**Problem.** A neighbouring atom's orbital reaches into a PAW sphere as the model tail $e^{-\alpha|\mathbf r-R\hat{\mathbf z}|^2}$, with $\alpha=0.4$ bohr⁻² and $R=2.5$ bohr. We expand it in spherical harmonics up to $l_{\max}$, with exact radial parts, then square it. At $r=1.5$ bohr, the spherical density component $n_{00}$ may lose at most 1%.

(i) Which $l_{\max}$ is needed?
(ii) If $l_{\max}=2$ is fixed, how large may $r$ be?

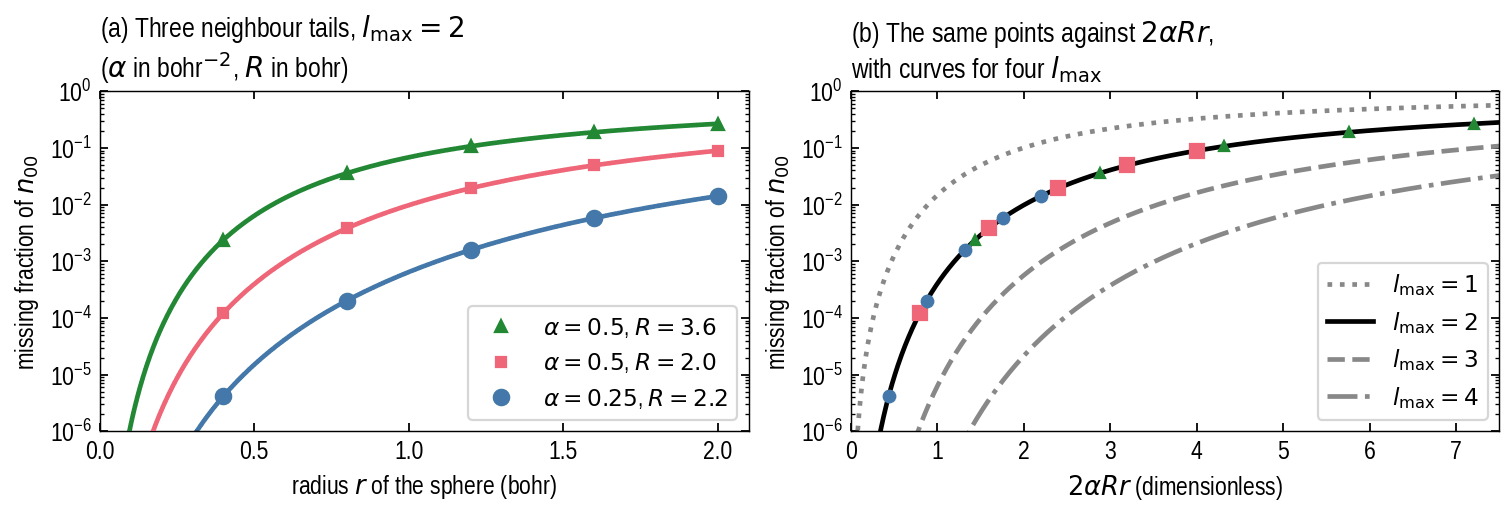

**Solution.** This tail is not in panel (a), but it needs no new curve. On a sphere, its angular dependence is $e^{2\alpha Rr\cos\theta}$; the remaining factor cancels in the missing fraction. Hence the collapse in panel (b).

(i) Here $2\alpha Rr=2(0.4)(2.5)(1.5)=3.0$. Go up from 3 in panel (b): the solid curve lies above $10^{-2}$, and the first curve below that line gives the required $l_{\max}$.

(ii) Follow the solid curve down to $10^{-2}$. It crosses near $2\alpha Rr=2.0$, so $r\approx2.0/(2\times0.4\times2.5)=1.0$ bohr.

**Check the other components.** At this smaller radius, the $l=4$, $m=0$ density component still retains only about a third of its full value. With $l_{\max}=2$, only d–d products feed it; p–f and s–g are absent. Converging $n_{00}$ does not converge the density's shape.